FORMATION FUNCTIONS ACROSS A CHANGE OF ELEMENTAL REFERENCE STATE
Magnesium oxide across the boiling point of magnesium

A formation function compares a compound with its elements. If an element boils, the standard of comparison changes while the compound stays as it was. This guide derives what happens to the enthalpy, entropy and Gibbs energy of formation, and why the quantities of a reaction between named species do not notice. Cover the text below each "Predict" until you have an answer.

1. CONVENTIONS

All species are in their standard states at the pressure p° = 1 bar, and X stands for the molar enthalpy H, entropy S or Gibbs energy G. Species i contains a_ie atoms of element e. Its formation function is

  Δ_fX_i(T) = X_i(T) − Σ_e a_ie X_e^ref(T),   (1)

where X_e^ref is the value per mole of atoms of element e in its reference phase. The reference phase at temperature T is the phase stable at T and p°. For oxygen it is O₂ gas, so X_O^ref = ½ X(O₂); for hydrogen it is H₂ gas.

Magnesium is liquid (l) just below its boiling point T_b at p° and vapour (g) just above. The vapour is treated as a monatomic ideal gas, so its standard state is the vapour itself at p°. Write

  ΔX(T) = X_g(T) − X_l(T), per mole of Mg atoms, and L = ΔH(T_b) > 0.

A square bracket denotes a jump on heating: [Y] = Y just above T_b minus Y just below T_b. The compound has n magnesium atoms per formula unit; MgO has n = 1. The compound and the other elements keep their phases near T_b. Each phase of magnesium has smooth functions H, S and G on both sides of T_b, the less stable phase being continued as a metastable one.

The result to be derived is

  [Δ_fH] = −nL
  [Δ_fS] = −nL/T_b
  [Δ_fG] = 0
  [dΔ_fG/dT] = +nL/T_b,

together with this statement: for a balanced reaction between species in named phases, Σ_i ν_i Δ_fX_i does not depend on the reference functions chosen, provided that all entries use the same ones at the same temperature. Here ν_i is the stoichiometric number, positive for products and negative for reactants.

Predict: vapour has a higher enthalpy than liquid. Does Δ_fH of MgO go up or down when the reference becomes vapour?

It goes down. The enthalpy of the elements is subtracted, and the amount subtracted has grown.

2. FIRST DERIVATION: SUBTRACT TWO FORMATION REACTIONS

Step 1. Write the formation of MgO from each phase of magnesium:

  (a) Mg(l) + ½ O₂(g) → MgO(s)
  (b) Mg(g) + ½ O₂(g) → MgO(s)

Predict: which process is left when (a) is subtracted from (b)?

MgO and oxygen cancel. What remains is Mg(g) → Mg(l), condensation. For n magnesium atoms, and because X is a state function,

  Δ_fX(reference g) − Δ_fX(reference l) = −n ΔX(T).   (2)

This holds at every T at which both phases have defined functions.

Step 2. Use coexistence. At fixed temperature and pressure the stable phase has the lower Gibbs energy. Thus G_l < G_g just below T_b and G_g < G_l just above. Both functions are continuous, so they are equal at T_b:

  ΔG(T_b) = 0.

Since ΔG = ΔH − TΔS, this fixes the entropy of boiling:

  ΔS(T_b) = L/T_b.

Step 3. Put these values into (2). Just below T_b the reference is liquid, and just above it is vapour. Hence

  [Δ_fH] = −nL,
  [Δ_fS] = −nL/T_b,
  [Δ_fG] = −n · 0 = 0.

Predict: Δ_fG has no jump. Does its graph therefore run through T_b with one slope?

No. At constant pressure dG/dT = −S for each species, so dΔ_fG/dT = −Δ_fS on either side. The slope changes by

  [dΔ_fG/dT] = −[Δ_fS] = +nL/T_b.

The graph is continuous and has a kink. Its slope increases on heating.

Step 4. Turn to a reaction. Multiply (1) by ν_i and add over the species:

  Σ_i ν_i Δ_fX_i = Σ_i ν_i X_i − Σ_e (Σ_i ν_i a_ie) X_e^ref.

Predict: what is the inner sum Σ_i ν_i a_ie?

It is the number of atoms of element e on the product side minus the number on the reactant side. A balanced reaction makes it zero for each element. Therefore

  Σ_i ν_i Δ_fX_i = Σ_i ν_i X_i = Δ_rX,   (3)

whatever functions X_e^ref are used. This completes the first derivation.

3. SECOND DERIVATION: LET AN ENSEMBLE CHOOSE THE REFERENCE

The second route does not begin with a reference phase or with the coexistence condition. It begins with a sample of N magnesium atoms at T and p° that may be wholly liquid or wholly vapour. Mixed configurations and interfaces are left out of this model, and G_l and G_g are taken as bulk values independent of N.

Step 1. Add the statistical weights. In the isothermal-isobaric ensemble a phase j with molar Gibbs energy G_j contributes exp(−N G_j/RT). The partition function is

  Z_N = exp(−N G_l/RT) + exp(−N G_g/RT),

and the molar Gibbs energy of the sample is

  G_N = −(RT/N) ln Z_N.   (4)

The probability of finding vapour is

  w = 1/(1 + exp(N ΔG/RT)).

Step 2. Obtain the enthalpy by differentiation. The Gibbs–Helmholtz relation at constant pressure is H = −T² d(G/T)/dT. Applied to (4), it gives each phase's enthalpy weighted by its probability:

  H_N = (1 − w) H_l + w H_g.   (5)

Predict: for finite N, does H_N jump at any temperature?

No. The weight w is a smooth function of T, so H_N is smooth too. A jump can arise in the limit N → ∞.

Step 3. Find where the weights change over. Apply the Gibbs–Helmholtz relation to the difference between the phases:

  d(ΔG/RT)/dT = −ΔH/(RT²).   (6)

With ΔH > 0 throughout the interval considered, ΔG/RT falls steadily. It therefore has at most one zero there. The interval is taken to contain that zero, which is named T_b. Below it ΔG > 0, and above it ΔG < 0.

Predict: hold T fixed and let N → ∞. What does w become on each side?

Below T_b the exponential grows without bound and w → 0. Above T_b it vanishes and w → 1. The large sample has selected the reference phase, and (5) gives

  H_N → H_l for T < T_b,   H_N → H_g for T > T_b.

Now let T approach T_b from each side. The enthalpy of the reference jumps by L. The order of the limits matters: N goes to infinity first.

Step 4. Follow the Gibbs energy. Take the larger exponential out of the sum in (4):

  G_N = min(G_l, G_g) − (RT/N) ln(1 + exp(−N|ΔG|/RT)).

The logarithm lies between 0 and ln 2, so the last term vanishes as N → ∞. The limit is min(G_l, G_g). The smaller of two continuous functions is continuous, so the reference Gibbs energy has no jump.

Step 5. Get the entropy from the other two. From S_N = (H_N − G_N)/T, the limiting entropy jumps by

  (L − 0)/T_b = L/T_b.

The slope of the limiting Gibbs energy is −S_l below T_b and −S_g above, so it changes by −L/T_b.

Step 6. Subtract n times this reference from the compound. The functions of the compound and of the other elements are smooth at T_b. Every jump of the magnesium reference therefore enters the formation function multiplied by −n:

  [Δ_fH] = −nL,   [Δ_fS] = −nL/T_b,
  [Δ_fG] = 0,   [dΔ_fG/dT] = −n(−L/T_b) = +nL/T_b.

Step 7. Treat the reaction through a closed vessel. Let the vessel hold amounts n_i = n_i(0) + ν_i ξ of unmixed species, each in its standard state, where ξ is the extent of reaction. Its Gibbs energy is G_tot = Σ_i n_i G_i. If formation values replace the G_i, the total becomes

  G′_tot = G_tot − Σ_e b_e G_e^ref(T),   b_e = Σ_i n_i a_ie.

Predict: how does b_e change as the reaction proceeds?

It does not change. It is the total amount of element e in the vessel, and the vessel is closed. At fixed T the two totals differ by a constant, so they have the same derivative with respect to ξ:

  Σ_i ν_i Δ_fG_i = Σ_i ν_i G_i = Δ_rG.

This equality holds at each temperature, so both sides are the same function of T. Their temperature derivatives agree as well, which gives the same Δ_rS = −dΔ_rG/dT and the same Δ_rH = Δ_rG + TΔ_rS. The kinks of the single entries at T_b cancel in the sum. This completes the second derivation.

4. NUMBERS FOR A MODEL OF MgO

The following parameters are assumed and define a model; the results belong to the model.

  Boiling point of magnesium: T_b = 1400 K
  Enthalpy of boiling: L = 130 kJ/mol
  Δ_fH of MgO just below T_b: −610 kJ/mol
  Δ_fS of MgO just below T_b: −115 J/(mol K)

Predict: work out the three formation functions just above T_b before reading on.

  Δ_fH(MgO): below −610, above −740 kJ/mol
  Δ_fS(MgO): below −115, above −208 J/(mol K)
  Δ_fG(MgO): below −449, above −449 kJ/mol
  Slope of Δ_fG: below 115, above 208 J/(mol K)

The enthalpy and entropy terms jump, and their jumps cancel in Δ_fH − TΔ_fS.

Away from T_b the two references give different Gibbs energies. Let the heat capacity of the vapour minus that of the liquid be a constant ΔC, assumed to be −12 J/(mol K). Integration from T_b gives

  ΔH(T) = L + ΔC (T − T_b)
  ΔS(T) = L/T_b + ΔC ln(T/T_b)
  ΔG(T) = L(1 − T/T_b) + ΔC [T − T_b − T ln(T/T_b)].

At 1500 K this yields ΔG = −9.24 kJ/mol.

Predict: at this temperature, is Δ_fG(MgO) with the vapour reference above or below the value with the metastable liquid reference?

By (2) the difference is −ΔG, so the vapour-referenced value lies higher by 9.24 kJ/mol. The kink has opened a gap between the two curves.

The ensemble route also says how sharp the change is in a finite sample. Expanding (6) about T_b to first order gives

  ΔG/RT ≈ −L(T − T_b)/(R T_b²).

The vapour probability is 1/10 where N ΔG/RT = ln 9, and 9/10 where N ΔG/RT = −ln 9. The interval between these temperatures is

  δT = 2 ln 9 · R T_b²/(N L).

For an assumed sample of N = 1000 atoms, the model gives δT = 0.551 K. The width is inversely proportional to N, so the smooth step becomes a jump as N → ∞.

The enthalpy of the magnesium sample relative to the liquid, H_N − H_l = w ΔH(T), is plotted against temperature for N = 100, 300 and 1000 atoms, with T_b = 1400 K, L = 130 kJ/mol and ΔC = −12 J/(mol K) held fixed. The curves cross at T_b, where the enthalpy has risen by L/2, and the step from the liquid to the vapour value steepens as N grows.

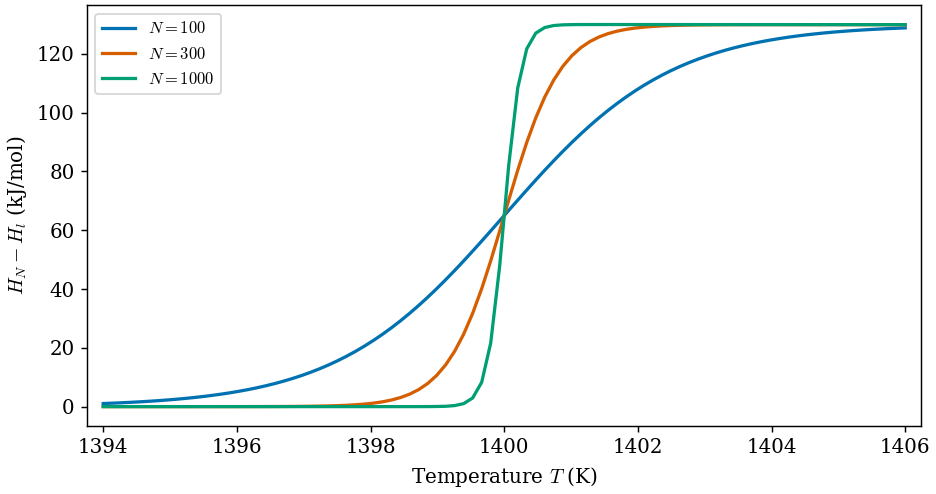

5. A REACTION THAT CROSSES THE BOILING POINT

Consider

  MgO(s) + H₂(g) → Mg(g) + H₂O(g).

The phases are named, and Mg(g) means vapour on both sides of T_b. Assume Δ_fH(H₂O, g) = −250 kJ/mol at T_b. Neither hydrogen nor oxygen changes its reference there, so this entry has no jump.

Predict: what is Δ_fH of Mg(g) just below T_b? What is it just above?

Just below T_b the reference is liquid, and the entry is L = 130 kJ/mol. Above T_b the vapour is itself the reference, and the entry is 0. The jump is −L, as the general result requires for a species with n = 1.

Now add the entries, with those of H₂ equal to zero:

  Just below: Δ_rH = L + Δ_fH(H₂O) − Δ_fH(MgO, below) = 490 kJ/mol
  Just above: Δ_rH = 0 + Δ_fH(H₂O) − Δ_fH(MgO, above) = 490 kJ/mol

Magnesium appears once on each side of the reaction, so the two jumps cancel.

Predict: what happens if the Mg(g) entry is taken from below T_b and the MgO entry from above?

The sum becomes 620 kJ/mol, which is too large by L. The element balance still holds, but the entries no longer share a reference, so the cancellation in (3) is lost.

6. WHAT EACH ROUTE ASSUMES

Both routes assume that
• the standard pressure is fixed, and T_b is the boiling point at that pressure;
• the vapour is a monatomic ideal gas;
• the compound and the other elements have smooth functions at T_b;
• the reaction is balanced, and all its entries use common references at one temperature.

The first route further assumes that
• H, S and G are state functions, so that reactions may be subtracted;
• the stable phase has the lower Gibbs energy, which gives coexistence at T_b.
It needs no molecular model and no partition function.

The second route further assumes that
• the isothermal-isobaric ensemble describes the sample;
• the sample is wholly in one phase or the other, with bulk Gibbs energies;
• ΔH is positive in the interval considered, and ΔG has a zero there;
• N → ∞ is taken before T → T_b.
It does not assume that the stable phase has the lower Gibbs energy: the limit of the statistical weights supplies that. For the reaction it uses the conservation of elements in a closed vessel, where the first route uses the balance of the equation.

7. CHECK YOURSELF

Question 1. A compound contains two magnesium atoms per formula unit. By how much does its Δ_fH jump at T_b in the model?

Answer. With n = 2 the jump is −2L = −260 kJ/mol.

Question 2. The reaction Mg(l) + ½ O₂(g) → MgO(s) is followed through T_b with metastable liquid above it. Does its Δ_rH jump?

Answer. No. Just above T_b the entry for Mg(l) is −L, and that for MgO has also fallen by L. Their difference is the same on both sides. The tabulated Δ_fH of MgO jumps because the formation reaction replaces Mg(l) by Mg(g); a reaction with the liquid named throughout makes no such replacement.